Lateral-flow floor of the cross-bridge Kelvin resistor

Model and conventions

I treat the doped semiconductor as an ohmic sheet with no potential variation across its thickness and with the same sheet resistance R_sh under the contact and beside it. The metal is an equipotential at V = 0, joined to the sheet through a uniform contact resistivity ρ_c.

The contact covers 0 < x < L_x, 0 < y < L_y and has area A = L_x L_y. The sheet extends beyond it by a margin δ on all four sides, forming a rectangle with sides W_x = L_x + 2δ and W_y = L_y + 2δ. A long current arm of width W_y continues this rectangle toward x → −∞, and a long voltage arm of width W_x continues it toward y → −∞. The arms meet at the inner corner (−δ, −δ). All corners are right angles, and all outer edges are insulating.

A current I enters through the current arm and leaves through the metal. The voltage arm draws no current, and its far end is at V_tap. The Kelvin resistance is R_K = V_tap/I.

Problem 1. Define the apparent contact resistivity, and find the boundary condition that the contact imposes as ρ_c → 0.

Solution. The sheet carries a current per unit width −∇V/R_sh and loses a current per unit area V/ρ_c to the metal. Current conservation gives

∇²V = V/L_T² under the contact, ∇²V = 0 elsewhere, (1)

with transfer length L_T = √(ρ_c/R_sh). The whole current crosses the interface, so the mean potential under the contact is ρ_c I/A. A tap that read this mean would give R_K A = ρ_c. I therefore define

ρ_app = R_K A. (2)

Behind a straight contact edge, (1) gives V ∝ exp(−n/L_T), where n is the distance from the edge. The potential at the edge is thus L_T times the field there, whereas the drop across the margin is of order δ times that field. For L_T/δ → 0 the condition becomes V = 0 on the contact rim. I call the solution with this condition V₀ and its Kelvin resistance R₀.

Problem 2. Show that R₀ is a floor for R_K at any ρ_c.

Solution. The injected current drains to a metal at zero potential, so the maximum principle gives V ≥ 0 throughout the sheet, including the rim. Outside the contact, V − V₀ is harmonic. It is bounded in both arms, because V and V₀ carry the same currents there. It has no normal derivative on the insulating edges and is non-negative on the rim. The maximum principle then gives V − V₀ ≥ 0 at the tap, so

R_K ≥ R₀, with R_K → R₀ as L_T/δ → 0. (3)

Problem 3. For δ ≪ W_x, W_y, reduce the calculation of R₀ to the neighbourhood of one corner.

Solution. I integrate V₀ across the voltage arm at a fixed y < −δ. The y derivative of this integral is proportional to the net current in the arm, which is zero. The integral therefore keeps the value it has at the far end:

W_x V_tap = ∫ V₀ dx across the arm, at any y < −δ. (4)

Along the two sides of the contact that face no arm, the margin is a strip with V₀ = 0 on one wall and no flux through the other. Its slowest mode is sin(πn/(2δ)) exp(−πℓ/(2δ)), with ℓ measured along the strip. The signal that travels round the far side thus vanishes exponentially as the contact grows. What remains is the coupling through the neck between the contact corner (0, 0) and the inner corner.

To leading order in δ/W_y, the current arm ends on a contact edge that spans its full width, and the flow toward that edge is uniform:

V₀ ≈ −Ex, with E = I R_sh/W_y. (5)

I now need the harmonic function on the plane with two quadrants removed: the contact x > 0, y > 0 and the insulator x < −δ, y < −δ. It must approach (5) far from the neck on the current side and stay bounded on the voltage side.

Problem 4. Map this corner region conformally onto a quadrant.

Solution. Let z = x + iy, and let s lie in the first quadrant. Both corners have interior angle 3π/2, and each arm opens to infinity as a right-angled wedge. The Schwarz–Christoffel formula in the variable s², rewritten in s, gives

dz/ds = i c √(1 − s⁻⁴), z(1) = 0, (6)

with the principal root and a positive length c to be fixed.

Real s > 1 maps to the contact edge x = 0, and real s < 1 to the contact edge y = 0. The imaginary axis maps to the two insulating edges, with s = i at the inner corner. Large s lies on the current side, where z ≈ ics. Small s lies on the voltage side, where dz/ds ≈ −c/s². There z + δ ≈ c/s, since imaginary s must give x = −δ and real s must give y = 0.

To fix c, I cross the neck along s = exp(iθ) from θ = 0 to π/2. On this arc (6) becomes

dz = −(1 + i) c √(sin 2θ) dθ.

The total displacement must be −(1 + i)δ, so

c = δ/G, G = ∫ √(sin 2θ) dθ from 0 to π/2. (7)

This is the beta integral ½B(3/4, 1/2). The reflection formula for Γ turns it into G = (2π)^(3/2)/Γ(1/4)² = 1.1981.

Problem 5. Find R₀ and the value at which ρ_app saturates.

Solution. I take V₀ = E c Im s. It is harmonic, vanishes on the real s axis and has no normal derivative on the imaginary axis. At large s it approaches −Ex, and at small s it is bounded, so it meets every condition of Problem 3.

On the voltage side, at a depth h = −y ≫ δ, I insert s ≈ c/(z + δ) and obtain a dipole potential:

V₀ ≈ E c² h/[(x + δ)² + h²].

I evaluate (4) at a depth δ ≪ h ≪ W_x. The fraction of the dipole integral lying beyond the arm width is (2/π) arctan(h/W_x), which vanishes in this limit. Integrating from x = −δ to ∞ gives

W_x V_tap = (π/2) E c².

With E from (5) and c from (7),

R₀ = k R_sh δ²/(W_x W_y), k = π/(2G²) = Γ(1/4)⁴/(16π²) = 1.094. (8)

This is the limit of R_K for L_T ≪ δ ≪ W_x, W_y, with equal margins, right-angled corners and full-width arms. By (2),

ρ_app → k R_sh δ² · L_x L_y/(W_x W_y) ≈ k R_sh δ². (9)

The limit contains no ρ_c. For wide contacts R₀ falls as 1/A, just as ρ_c/A does, so a Kelvin resistance proportional to 1/A does not establish that the interface is being measured.

Problem 6. Find R₀ for a square contact of side L and finite W = L + 2δ, and recover (8).

Solution. I continue the two far margins as semi-infinite strips. By Problem 3, this alters the boundary where the strip potential has fallen by a factor of order exp(−πL/(2δ)). The Schwarz–Christoffel map from the upper half of a w plane is then

dz/dw = (δ/π) √[(w² − 1)(w − a)(w − 1/a)] / [w(w + b)(w + 1/b)],

with a, b > 1. The points 1/a, 1 and a are contact corners, and −1 is the inner corner. The strips end at 0 and ∞, the current arm at −b and the voltage arm at −1/b.

Each channel has a width equal to π times the modulus of the residue at its end, so the prefactor makes both strips δ wide. I write p = a + 1/a and q = b + 1/b. The residue at −b must give the width W, and the half circle w = exp(iφ) must map onto the neck, of length √2 δ. These two conditions read

p = (W/δ)²(b − 1/b) − q,
∫ √[sin φ (p − 2 cos φ)]/(q + 2 cos φ) dφ = π, from φ = 0 to π. (10)

Together they determine b. In the quadrant s = √w the current source sits at s = i√b, and one image of opposite sign gives

V₀ = (I R_sh/π) ln|(s + i√b)/(s − i√b)|.

This vanishes on the real axis, has no flux through the imaginary axis away from the source, and delivers the current I to the contact. At the tap, s = i/√b, it gives

R₀ = (R_sh/π) ln[(b + 1)/(b − 1)]. (11)

For W ≫ δ I have q ≈ b and p ≈ (W/δ)²b, and the integral in (10) tends to 2G√p/q. Hence b ≈ [2GW/(πδ)]² and R₀ ≈ 2R_sh/(πb) = πR_sh δ²/(2G²W²), which is (8).

Problem 7. Square Ti contacts are centred on Si:P with an alignment margin δ = 20 nm. Find the floor for sides of 100, 300 and 1000 nm, and decide whether these structures can read an assumed ρ_c = 2 × 10⁻¹⁰ Ω cm².

Solution. I model the Si:P layer as a sheet with an assumed R_sh = 250 Ω per square, so the following numbers belong to this model. The wide-contact floor (9) is

k R_sh δ² = 1.09 × 10⁻⁹ Ω cm².

For each size I solve (10) for b and evaluate (11), with the corner formula (8) beside it.

L = 100 nm: b = 27.9, R₀ = 5.700 Ω, against 5.583 Ω from (8); R₀A = 5.70 × 10⁻¹⁰ Ω cm².

L = 300 nm: b = 168, R₀ = 0.9498 Ω, against 0.9466 Ω from (8); R₀A = 8.55 × 10⁻¹⁰ Ω cm².

L = 1000 nm: b = 1570, R₀ = 0.1012 Ω, against 0.1012 Ω from (8); R₀A = 1.01 × 10⁻⁹ Ω cm².

At the smallest contact, (11) exceeds (8) by 2.1 percent. The rise of R₀A with size comes mainly from the factor L²/W² in (9), which grows from 0.510 to 0.925.

The condition L_T ≪ δ means ρ_c ≪ R_sh δ² = 1.00 × 10⁻⁹ Ω cm². In that range ρ_app saturates at the listed values of R₀A.

The assumed ρ_c gives L_T = 8.94 nm, or L_T/δ = 0.447, so I use the inequality (3), which holds at any L_T. The three structures overstate ρ_c by factors of at least 2.85, 4.27 and 5.06, and none of them can read it. For a wide contact to return this ρ_c, the floor must not exceed it. That necessary condition is δ ≤ L_T/√k = 8.55 nm, which is less than half of the 20 nm margin.

The inequality (3) places ρ_app at or above R₀A, which I plot against the side L of a square contact for δ = 20 nm and R_sh = 250 Ω per square. The corner formula (8) lies slightly below (11) for small contacts, and the two merge as they rise toward k R_sh δ² = 1.09 × 10⁻⁹ Ω cm². Both stay above the assumed ρ_c = 2 × 10⁻¹⁰ Ω cm² over the whole range shown, so no contact of these sizes can read it.

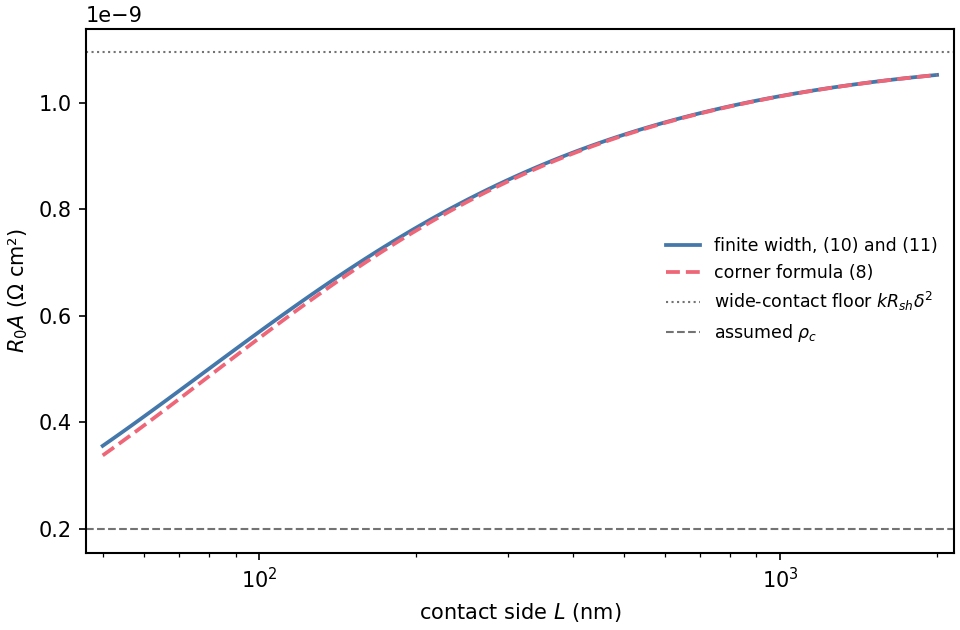

